An injector sends electrons into a thick, field-free layer of a GaAs-like semiconductor at 300 K. Their mean displacement along the launch direction must be at least 260 nm. The supply lets the launch energy wander by ±2 meV around its setting, and settings up to 150 meV are available. Choose the setting, and find the layer's phonon energy $E_{\rm ph}$ on the way, since it fixes one edge of the safe range.

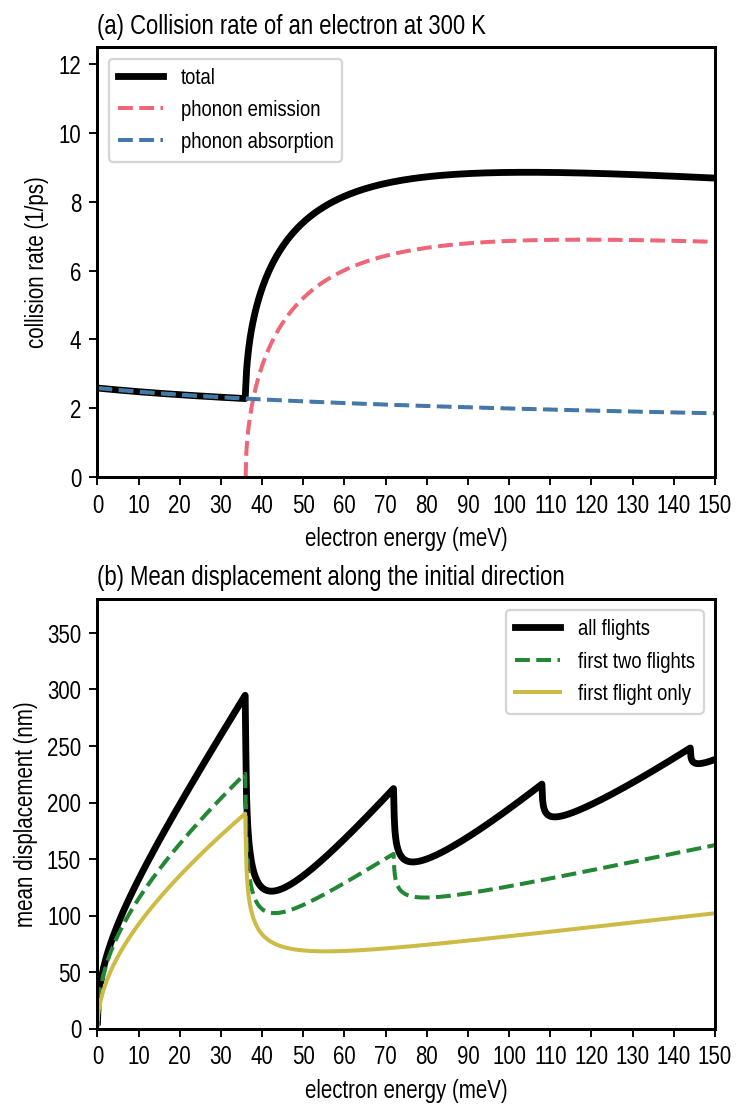

The curves come from a model in which electrons collide only with polar optical phonons, all of one energy.

**1. Find the phonon energy.** In panel (b), the yellow curve has one cliff, the green curve two and the black curve four. The first cliff is where an electron can just afford to emit a phonon, as the salmon curve in panel (a) confirms. At the second, an electron that has already emitted one phonon can just afford another, so its second flight is cut short. The cliffs therefore stand at $E_{\rm ph}$, $2E_{\rm ph}$, $3E_{\rm ph}$ and $4E_{\rm ph}$.

Read the energy of the last black peak and divide by four. You should get $E_{\rm ph}\approx 36$ meV. Using the last peak pays off: a reading error of 1 meV there becomes only 0.25 meV in $E_{\rm ph}$, whereas at the first peak it would count in full.

**2. Find the safe range.** Lay a ruler across panel (b) at 260 nm. Only one tooth of the black curve rises above it. The curve crosses the ruler at about 30 meV on the way up, and the cliff at $E_{\rm ph}$ closes the range at 36 meV.

**3. Choose.** The middle of the range is

$$\frac{30+36}{2}=33\ \text{meV}.$$

With the supply's wander, the energy stays between 31 and 35 meV, which leaves 1 meV in reserve on each side. An error of 1 meV in $E_{\rm ph}$ could have used up the whole upper reserve; 0.25 meV takes a quarter of it.

**4. Compare the two edges.** The reserves are equal in energy, but the penalties for overrunning them are not. Going 1 meV below the range costs about 6 nm. To see the cost on the other side, follow the black curve from its first peak to the bottom of the dip, only a few meV further on. If the supply might drift upwards, give the upper side more of the reserve.

**Choice: 33 meV, with 1 meV to spare on either side beyond the ±2 meV wander.** In displacement the margin is thin: at 31 meV the black curve is only about 2% above the requirement. Impurities and acoustic phonons, which the model omits, would shorten the displacement in a real layer and could use that up, so a real device needs a lower target than 260 nm.